## Appendix: Symmetry breaking with one tuning and one coupling mode

### Model

A model point defect in a semiconductor has a mirror plane and two electronic levels of opposite parity under the reflection. An even mode $x$ tunes their separation and an odd mode $y$ couples them. Both coordinates are dimensionless, and $\omega_t,\omega_c>0$ denote vibrational quanta as energies. In a real diabatic basis, with harmonic modes and linear couplings, the potential matrix is

$$
\mathbf V=\left(\tfrac12\omega_t x^2+\tfrac12\omega_c y^2+\sigma x\right)\mathbf 1+
\begin{pmatrix}-(\Delta+\delta x)&\lambda y\\ \lambda y&\Delta+\delta x\end{pmatrix}.
$$

Define

$$
\Lambda=\frac{\lambda^2}{\omega_c},\qquad D=\frac{\delta^2}{\omega_t},\qquad F=\frac{\delta\sigma}{\omega_t},
$$

and let $D>0$ and $\Delta-F\ge0$.

### Closed solution

The lower eigenvalue $V_-$ is the minimum over $\theta$ of

$$
W=\tfrac12\omega_t x^2+\tfrac12\omega_c y^2+\sigma x-(\Delta+\delta x)\cos\theta-\lambda y\sin\theta .
$$

The order of minimisation is free. At fixed $\theta$, the minimum over the coordinates lies at $x=(\delta\cos\theta-\sigma)/\omega_t$, $y=\lambda\sin\theta/\omega_c$. With $c=\cos\theta$ its energy is

$$
w(c)=-\frac{\sigma^2}{2\omega_t}-\frac{\Lambda}{2}-(\Delta-F)c+\tfrac12(\Lambda-D)c^2 .
$$

Let the symmetric point be the stationary point with $c=1$, where $y=0$ and half the gap is $\Delta-F+D>0$. At $y=0$ the minimum of $W$ over $\theta$ lies at $c=1$ or $c=-1$, and $w(-1)-w(1)=2(\Delta-F)\ge0$, so no other point of $V_-$ with $y=0$ lies lower. Relative to the symmetric point,

$$
w(c)-w(1)=(1-c)\left[\Delta-F-\tfrac12(1+c)(\Lambda-D)\right].
$$

If $\Lambda-D\le\Delta-F$, the bracket is non-negative for $-1\le c\le1$, and no point of $V_-$ lies below the symmetric one. If

$$
\Lambda-D>\Delta-F,
$$

the minimum of $w$ is at $c_*=(\Delta-F)/(\Lambda-D)$, with $0\le c_*<1$. The two signs of $\sin\theta$ give two equivalent minima with $y\ne0$. Their depth below the symmetric point is

$$
w(1)-w(c_*)=\frac{(\Lambda-D-\Delta+F)^2}{2(\Lambda-D)} .
$$

There $\Delta+\delta x=\Delta-F+Dc_*=\Lambda c_*$ and $\lambda y=\Lambda\sin\theta$, so the adiabatic gap is

$$
2\sqrt{(\Delta+\delta x)^2+\lambda^2y^2}=2\Lambda .
$$

### Numbers

The assumed parameters are $\omega_t=$ 40 meV, $\omega_c=$ 50 meV, $\Delta=$ 60 meV, $\delta=$ 40 meV, $\sigma=$ 20 meV and $\lambda=$ 100 meV. They give $\Lambda=$ 200 meV, $D=$ 40 meV and $F=$ 20 meV. Hence $\Lambda-D=$ 160 meV exceeds $\Delta-F=$ 40 meV.

The single minimum at the symmetric point, $\theta=0$, for $\lambda=$ 60 meV gives way to two equivalent minima for $\lambda=$ 80 meV, which are deeper and farther apart for $\lambda=$ 100 meV. Plotted is the energy $w(c)-w(1)$ against $\theta$, with $c=\cos\theta$ and both coordinates relaxed at each $\theta$; $\omega_t$, $\omega_c$, $\Delta$, $\delta$ and $\sigma$ are held at the values above.

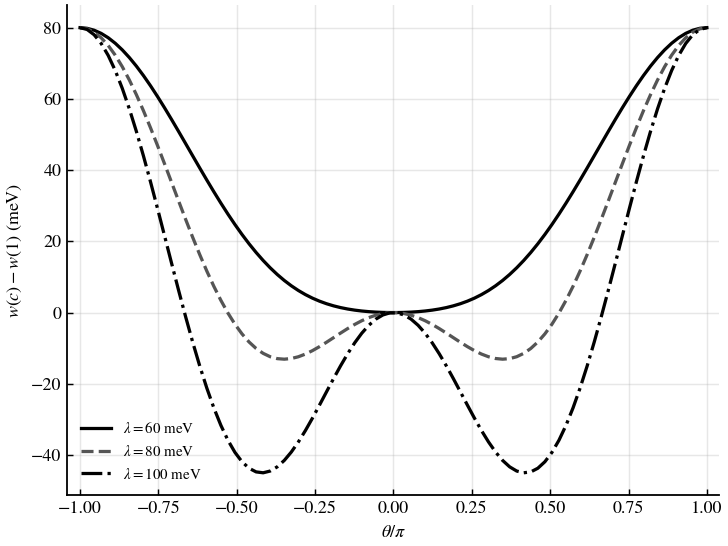

The symmetric point is at $x=$ 0.500, $y=0$. The minima are at $x=$ −0.250, $y=\pm$ 1.94. Diagonalising $\mathbf V$ at these points gives the last column.

| Quantity | Closed form (meV) | Diagonalisation (meV) |
|---|---:|---:|
| Depth | 45 | 45 |
| Gap at the minima | 400 | 400 |

### Comparison with the general statement

For any finite number of tuning modes $i$ and coupling modes $j$, with the same form of $\mathbf V$, the relaxed coordinates are $Q_i=(\delta_i c-\sigma_i)/\omega_i$ and $Q_j=\lambda_j\sin\theta/\omega_j$. Inserting them in $W$ reproduces $w(c)$ with

$$
\Lambda=\sum_j\frac{\lambda_j^2}{\omega_j},\qquad
D=\sum_i\frac{\delta_i^2}{\omega_i},\qquad
F=\sum_i\frac{\delta_i\sigma_i}{\omega_i},
$$

and the constant $-\tfrac12\sum_i\sigma_i^2/\omega_i$ in place of $-\sigma^2/(2\omega_t)$. This constant cancels from the depth. Moreover, $\Delta+\sum_i\delta_iQ_i=\Delta-F+Dc$ and $\sum_j\lambda_jQ_j=\Lambda\sin\theta$. The criterion, the depth and the gap $2\Lambda$ therefore keep their two-mode form, with each single term replaced by its sum.